# Inferring lithium loss from capacity loss in a graphite/NMC532 cell

A lithium-ion cell that loses one coulomb of cyclable lithium does not in general lose one coulomb of capacity. The two quantities are linked by the slopes of the electrode potentials at the two voltage limits. Here the link is derived and then inverted: slopes and capacities are given, and the lithium loss is inferred.

## Model and conventions

The positive electrode is NMC532, a layered lithium oxide with Ni:Mn:Co = 5:3:2, with lithium fraction $y$ and potential $U_p(y)$. The negative electrode is graphite, Li$_x$C$_6$, with potential $U_n(x)$. Both potentials refer to the same reference electrode, and the cell voltage is

$$V = U_p(y) - U_n(x).$$

Let $C_p$ and $C_n$ be the charges that change $y$ and $x$ by one. The lithium held by each electrode, expressed as charge, is $q_p = C_p y$ and $q_n = C_n x$. The inventory is

$$n = q_p + q_n .$$

The premises are:

- Potentials are equilibrium values, each a single function of its electrode's lithium content.
- Ageing changes $n$, but neither $C_p$, $C_n$ nor the functions $U_p$, $U_n$.
- During one discharge $n$ is constant.
- Each potential is linear over the interval through which its endpoint moves on ageing, and falls as lithium is added.

The subscript $c$ marks the charged endpoint at the upper voltage limit, and $d$ the discharged endpoint at the lower limit. At each endpoint define the positive slopes

$$a = \frac{|U_p'|}{C_p}, \qquad b = \frac{|U_n'|}{C_n}.$$

Discharge moves charge $dQ$ from the negative to the positive electrode, so $dq_p = dQ$ and $dq_n = -dQ$. Hence $|dV/dQ| = a + b$.

## How a lithium loss divides

Write $q_n = n - q_p$. Plotted against $q_p$, the negative electrode's curve slides by $L$ toward lower $q_p$ when the inventory falls by $L$. This is electrode slippage.

At a fixed voltage limit both potentials must change equally. With $\Delta n = -L$,

$$-a\,\Delta q_p = -b\,\Delta q_n, \qquad \Delta q_p + \Delta q_n = -L,$$

which gives

$$\Delta q_p = -\lambda L, \qquad \Delta q_n = -(1-\lambda)L, \qquad \lambda = \frac{b}{a+b}.$$

In circuit terms, $1/a$ and $1/b$ are the differential capacitances of the electrodes, and the loss divides in proportion to them.

The capacity is $Q = q_{p,d} - q_{p,c}$. The capacity loss $D = Q_{\text{fresh}} - Q_{\text{aged}}$ is therefore

$$D = gL, \qquad g = \lambda_d - \lambda_c .$$

Since each $\lambda$ lies between 0 and 1, $g$ is less than 1. When $g$ is positive, the lithium loss exceeds the capacity loss.

A two-terminal measurement of $|dV/dQ| = S$ does not fix $\lambda$: any value between 0 and 1 fits, with $b = \lambda S$ and $a = (1-\lambda)S$. The reference electrode supplies the missing separation.

## The data

The following readings were made up for this exercise and rounded as data are. The cell is cycled between 3.0 and 4.2 V, and the slopes are those of the fresh cell. Each ± is one standard uncertainty, and all errors are taken as independent.

| Reading | Charged end | Discharged end |
|---|---|---|
| $a$ (mV/C) | 0.86 ± 0.03 | 1.44 ± 0.05 |
| $b$ (mV/C) | 0.058 ± 0.008 | 10.6 ± 0.5 |

The capacity is 722.0 C when fresh and 710.5 C when aged, each ± 0.15 C. One further reading is kept for a check: at the lower voltage limit, the positive electrode's potential is 18.4 ± 0.5 mV higher in the aged cell than in the fresh one.

**Task.** Find $\lambda_c$, $\lambda_d$ and $L$ with their uncertainties, then test the model against the reserved reading.

## Inversion

**Step 1: division at each endpoint.** From $\lambda = b/(a+b)$,

- $\lambda_c$ = 0.063
- $\lambda_d$ = 0.880

Their difference is $g$ = 0.817.

**Step 2: lithium loss.** The capacity loss is $D$ = 11.5 C. Dividing by $g$ gives

$L = D/g$ = 14.1 C.

Division by the Faraday constant converts this to 1.46 × 10⁻⁴ mol of lithium.

**Step 3: endpoint movements.** The inferred decreases in lithium content are:

| Electrode | Charged end (C) | Discharged end (C) |
|---|---|---|
| Positive, $\lambda L$ | 0.889 | 12.4 |
| Negative, $(1-\lambda)L$ | 13.2 | 1.68 |

Each column sums to $L$. In each row the two entries differ by $D$, because both electrodes pass the same charge during a discharge.

## How data errors carry through

To first order in the errors, differentiating $\lambda$ gives

$$\delta\lambda = \frac{a\,\delta b - b\,\delta a}{(a+b)^2} = w\left(\frac{\delta b}{b} - \frac{\delta a}{a}\right), \qquad w = \lambda(1-\lambda).$$

For independent errors,

$$\sigma_\lambda = w\sqrt{\left(\frac{\sigma_a}{a}\right)^2 + \left(\frac{\sigma_b}{b}\right)^2}.$$

This yields 0.008 for $\lambda_c$ and 0.006 for $\lambda_d$. The charged end contributes more to the uncertainty of $g$, although its $\lambda$ is smaller.

The two capacities have equal uncertainty $\sigma_Q$, so $\sigma_D = \sqrt{2}\,\sigma_Q$. From $L = D/g$,

$$\left(\frac{\sigma_L}{L}\right)^2 = \left(\frac{\sigma_D}{D}\right)^2 + \frac{\sigma_{\lambda_c}^2 + \sigma_{\lambda_d}^2}{g^2}.$$

The capacity term contributes 1.8% and the slope term 1.3%. Combined in quadrature, they give

**$L$ = 14.1 ± 0.3 C.**

The factor $w$ explains why a poorly known slope can be tolerated. The relative uncertainty of $b_c$ is 14%, but it enters $L$ multiplied by $w_c/g$, as 1.0%. Of the two error sources, the capacity difference is the larger, so better capacity readings reduce $\sigma_L$ more than an equal fractional improvement of all slope readings.

How strongly does a fractional error in the slope ratio $b/a$ shift $\lambda$? The plot shows $\lambda$ against $b/a$ on a logarithmic axis, with the measured ratios marked at 0.067 for the charged end and 7.4 for the discharged end. The curve is steepest at $b/a = 1$ and flatter at both marked ratios, where the same fractional error moves $\lambda$ less; the difference in height between the two crossings is $g$.

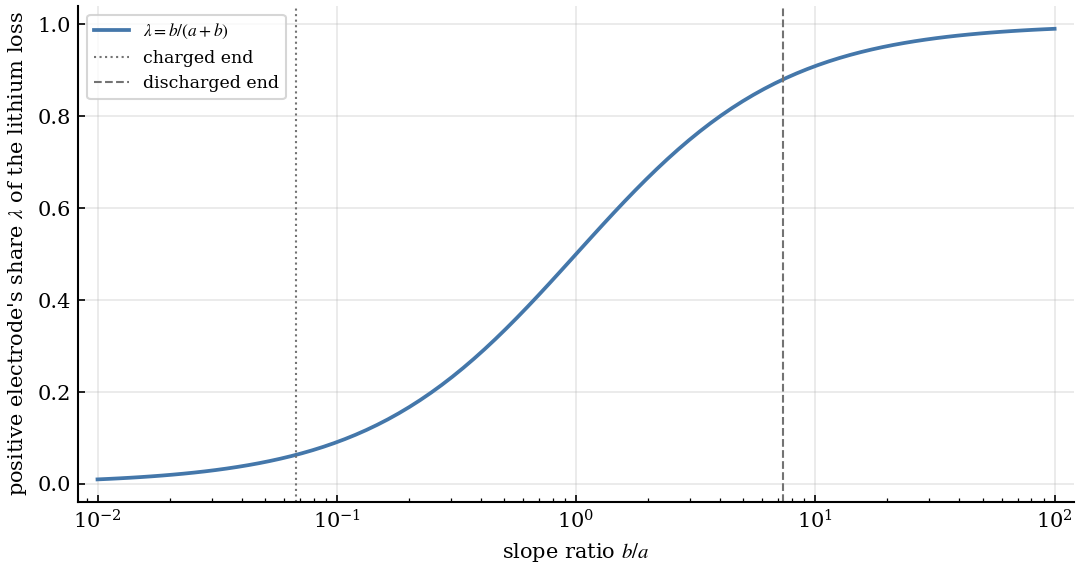

## Check against the reserved reading

At the lower voltage limit the positive electrode loses lithium $\lambda_d L$, so its potential rises by

$$s = a_d\lambda_d L = \frac{a_d\lambda_d D}{g}.$$

The model predicts $s$ = 17.8 mV. Its uncertainty cannot be found by treating $a_d$, $\lambda_d$ and $L$ as independent, because they share data. Differentiating in terms of the original readings gives

$$\frac{\delta s}{s} = (1+k)\frac{\delta a_d}{a_d} - k\frac{\delta b_d}{b_d} + \frac{w_c}{g}\left(\frac{\delta b_c}{b_c} - \frac{\delta a_c}{a_c}\right) + \frac{\delta D}{D},$$

$$k = \frac{\lambda_c(1-\lambda_d)}{g}.$$

Adding the independent terms in quadrature gives $\sigma_s$ = 0.7 mV. The prediction and the reading differ by 0.6 mV, which is less than their combined standard uncertainty of 0.9 mV. The reserved reading is thus consistent with a loss of lithium inventory under the stated premises.